# Gain saturation and output saturation power of a travelling-wave amplifier

Each photon that an inverted gain medium adds to a signal removes one excitation from that medium. The pump replaces excitations at a finite rate, so the gain falls as the signal grows. Quantum dots with two states, placed in a waveguide with one mode, give this saturation in closed form.

## The model

A waveguide on silicon runs from $z=0$ to $z=L$ and contains $N$ identical dots per unit length. The premises are:

- A continuous signal of photon energy $\hbar\omega$ travels forward in one mode. Its guided power is $P(z)$, with $P(0)=P_\text{in}$ and $P(L)=P_\text{out}$.
- The facets do not reflect, the guide has no background loss, and spontaneous emission into the mode is left out.
- Every dot at position $z$ sees the intensity $P(z)/A$, which defines the effective area $A$.
- A dot is either empty or holds one electron–hole pair. The probability $f$ of the occupied state obeys a rate equation.
- The pump fills an empty dot at a rate $w$, and an occupied dot decays with lifetime $\tau$. Absorption and stimulated emission have the same cross-section $\sigma$. These parameters are independent of $P$ and $z$.

The gain is the power ratio $G=P_\text{out}/P_\text{in}$, or $10\log_{10}G$ in decibels. Powers in dBm are referred to 1 mW.

## Saturation of one dot

The light drives transitions in either direction at the rate

$$s=\frac{\sigma P}{\hbar\omega A}.$$

Adding pumping, decay, stimulated emission and absorption gives

$$\frac{df}{dt}=w(1-f)-\frac{f}{\tau}-sf+s(1-f).$$

In terms of the inversion $D=2f-1$ this reads

$$\frac{dD}{dt}=\frac{D_0-D}{\tau_r}-2sD,\qquad \frac{1}{\tau_r}=w+\frac{1}{\tau},\qquad D_0=\frac{w\tau-1}{w\tau+1}.$$

Here $\tau_r$ is the recovery time and $D_0$ is the inversion without light. We take $w\tau>1$, so that $D_0>0$. The factor 2 appears because one emission both empties the upper state and fills the lower one. The steady state is

$$D=\frac{D_0}{1+P/P_s},\qquad P_s=\frac{\hbar\omega A}{2\sigma\tau_r}. \tag{1}$$

The saturation power $P_s$ is the local power that halves the inversion.

## Propagation along the guide

A slice $dz$ holds $N\,dz$ dots, and each adds the net power $\hbar\omega sD$ to the mode. Therefore

$$\frac{dP}{dz}=gP=\frac{g_0P}{1+P/P_s},\qquad g_0=\frac{N\sigma D_0}{A}, \tag{2}$$

where $g$ is the local power gain coefficient. Separating the variables gives $(1/P+1/P_s)\,dP=g_0\,dz$, and integrating from input to output gives

$$\ln G+\frac{P_\text{out}-P_\text{in}}{P_s}=g_0L\equiv\ln G_0. \tag{3}$$

For vanishing input, $G$ tends to the small-signal gain $G_0=e^{g_0L}$. Substituting $P_\text{in}=P_\text{out}/G$ yields the saturation law

$$\boxed{G=G_0\exp\left(-\frac{G-1}{G}\,\frac{P_\text{out}}{P_s}\right)} \tag{4}$$

To find the output for a given input, write $x=P/P_s$. Exponentiating Eq. (3) gives $x_\text{out}e^{x_\text{out}}=G_0x_\text{in}e^{x_\text{in}}$, so

$$P_\text{out}=P_s\,W\!\left(G_0\,x_\text{in}\,e^{x_\text{in}}\right). \tag{5}$$

The Lambert function $W(a)$ is the positive solution of $We^W=a$ for $a>0$.

## Output saturation power

Let the gain be compressed by a factor $\kappa$, so that $G=G_0/\kappa$. Since $g>0$, we have $G>1$, and $\kappa$ lies between 1 and $G_0$. Equation (4) then gives

$$P_\text{out}=P_s\,\frac{G_0\ln\kappa}{G_0-\kappa}. \tag{6}$$

The numerator rises with $\kappa$ and the denominator falls, so each output power corresponds to one compression.

By convention the 3 dB point is $\kappa=2$, a drop of 3.01 dB. It exists for $G_0>2$. The output power there is the **output saturation power**,

$$\boxed{P_\text{3dB}=P_s\,\frac{G_0\ln2}{G_0-2}} \tag{7}$$

and the corresponding input is $2P_\text{3dB}/G_0$. As $G_0\to\infty$, $P_\text{3dB}$ falls towards $P_s\ln2$.

The powers $P_s$ and $P_\text{3dB}$ answer different questions. At $P_s$ the local coefficient $g$ is halved. At $P_\text{3dB}$ the integral $\int_0^L g\,dz=\ln G$ has dropped by $\ln2$.

## The ceiling on added power

Equation (3) can also be written $P_\text{out}-P_\text{in}=P_s\ln(G_0/G)$. Because $G>1$, the added power stays below

$$P_\text{max}=P_s\ln G_0=\hbar\omega\,NL\,\frac{w-1/\tau}{2}. \tag{8}$$

It follows that $G-1<P_\text{max}/P_\text{in}$. For large input, $G$ therefore tends to 1 and the added power tends to $P_\text{max}$.

The last form of Eq. (8) counts photons. Strong light holds each of the $NL$ dots at $f=1/2$. The pump then supplies $w/2$ pairs per dot per unit time, decay takes $1/(2\tau)$, and the remainder goes into the signal.

## A quantum-dot amplifier with 20 dB gain

Take a wavelength of 1310 nm and a small-signal gain of 20 dB, so that $G_0$ = 100. The following parameters are assumed, and the results belong to this model amplifier.

| Assumed parameter | Value |
|---|---|
| Dots per unit length $N$ | 2 × 10⁸ cm⁻¹ |
| Effective area $A$ | 2 × 10⁻⁸ cm² |
| Cross-section $\sigma$ | 2 × 10⁻¹⁵ cm² |
| Filling rate $w$ | 100 ns⁻¹ |
| Lifetime $\tau$ | 1 ns |

The photon energy is 0.946 eV, the recovery time is 9.90 ps, and $D_0$ = 0.980. Equation (2) gives $g_0$ = 19.6 cm⁻¹, so the required length is 2.35 mm. Equation (1) gives $P_s$ = 76.6 mW, and Eq. (8) gives $P_\text{max}$ = 353 mW.

Equation (5) then gives the transfer curve:

| Input (mW) | Output (mW) | Gain (dB) |
|---|---|---|
| 0.01 | 0.987 | 19.94 |
| 0.1 | 8.91 | 19.50 |
| 1 | 51.6 | 17.13 |
| 10 | 154 | 11.86 |
| 100 | 356 | 5.51 |

From Eq. (7), the output saturation power is **54.2 mW, or 17.3 dBm**, reached at an input of 1.08 mW. The ratio $P_\text{3dB}/P_s$ is 0.7073, against the high-gain limit $\ln2$ = 0.6931. At this operating point the local gain at the output facet is 58.6 % of $g_0$. The 1 dB point, from Eq. (6) with $\kappa=10^{1/10}$, lies at an output of 17.9 mW.

The plot below shows the gain from Eq. (4) against the output power, for a small-signal gain of 20 dB and $P_s$ = 76.6 mW. The gain stays close to $G_0$ while $P_\text{out}\ll P_s$ and crosses $G_0/2$ at $P_\text{3dB}$ = 54.2 mW. At higher output it falls towards 0 dB, because the added power cannot exceed $P_\text{max}$.

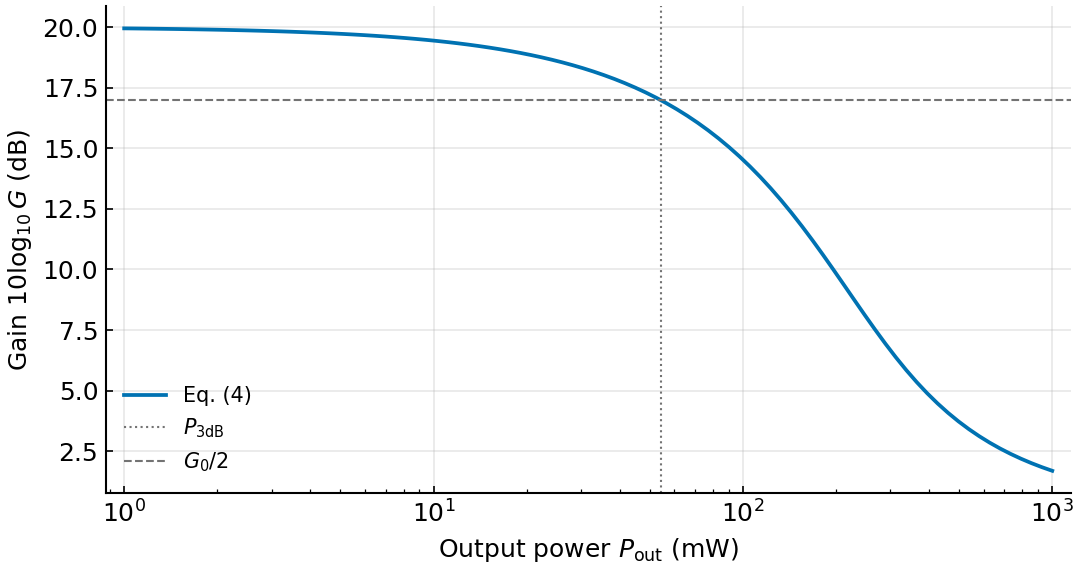

Doubling the length raises the small-signal gain to 40 dB but lowers $P_\text{3dB}$ to 53.1 mW, because $P_s$ does not depend on $L$ and the factor $G_0/(G_0-2)$ in Eq. (7) falls towards 1. At fixed $G_0$, the output saturation power is raised by a larger area, a smaller cross-section or a shorter recovery time.

## Comparison with the general statement

Equations (3) to (7) follow from the propagation law (2) with constant $g_0$ and $P_s$. They hold for any gain medium that obeys this law, and the law extends to dots with more states.

Let $\mathbf p$ hold the probabilities of any number of states. Without light, let $d\mathbf p/dt=M\mathbf p$, where the constant rate matrix $M$ conserves probability and has a unique steady state $\mathbf p^{(0)}$. Let the light drive one transition. Define $\mathbf v$ with entry $+1$ for its upper state, $-1$ for its lower state and zero elsewhere. The inversion is $D=\mathbf v^T\mathbf p$, and

$$\frac{d\mathbf p}{dt}=M\mathbf p-sD\,\mathbf v.$$

The entries of $\mathbf v$ sum to zero, so $M\mathbf y=\mathbf v$ has one solution whose entries also sum to zero. The steady state is $\mathbf p=\mathbf p^{(0)}+sD\,\mathbf y$. Multiplying by $\mathbf v^T$ and setting $D_0=\mathbf v^T\mathbf p^{(0)}$ and $\theta=-\mathbf v^T\mathbf y$ gives

$$D=\frac{D_0}{1+s\theta},\qquad P_s=\frac{\hbar\omega A}{\sigma\theta}. \tag{9}$$

For positive $D_0$ and $\theta$ this has the form of Eq. (1). The two-state dot is the case $\theta=2\tau_r$.

As an example, let the pump lift the lower state $l$ to a higher state $h$, which relaxes at a rate $k$ into the emitting state $u$. The steady state obeys $wp_l=kp_h=p_u/\tau+s(p_u-p_l)$, with the three probabilities summing to 1. Solving for $D=p_u-p_l$ gives Eq. (9) with

$$D_0=\frac{w-1/\tau}{w+(1+w/k)/\tau},\qquad \theta=\frac{2+w/k}{w+(1+w/k)/\tau}.$$

The two-state values return as $k\to\infty$. With an assumed $k$ of 500 ns⁻¹, $\theta$ rises from 19.8 ps to 21.7 ps and $P_s$ falls to 69.8 mW. With the length chosen again for 20 dB, the output saturation power is 49.3 mW. The third state changes the power scale $P_s$, while the curve of $G$ against $P_\text{out}/P_s$ at a given $G_0$ remains that of the two-state model.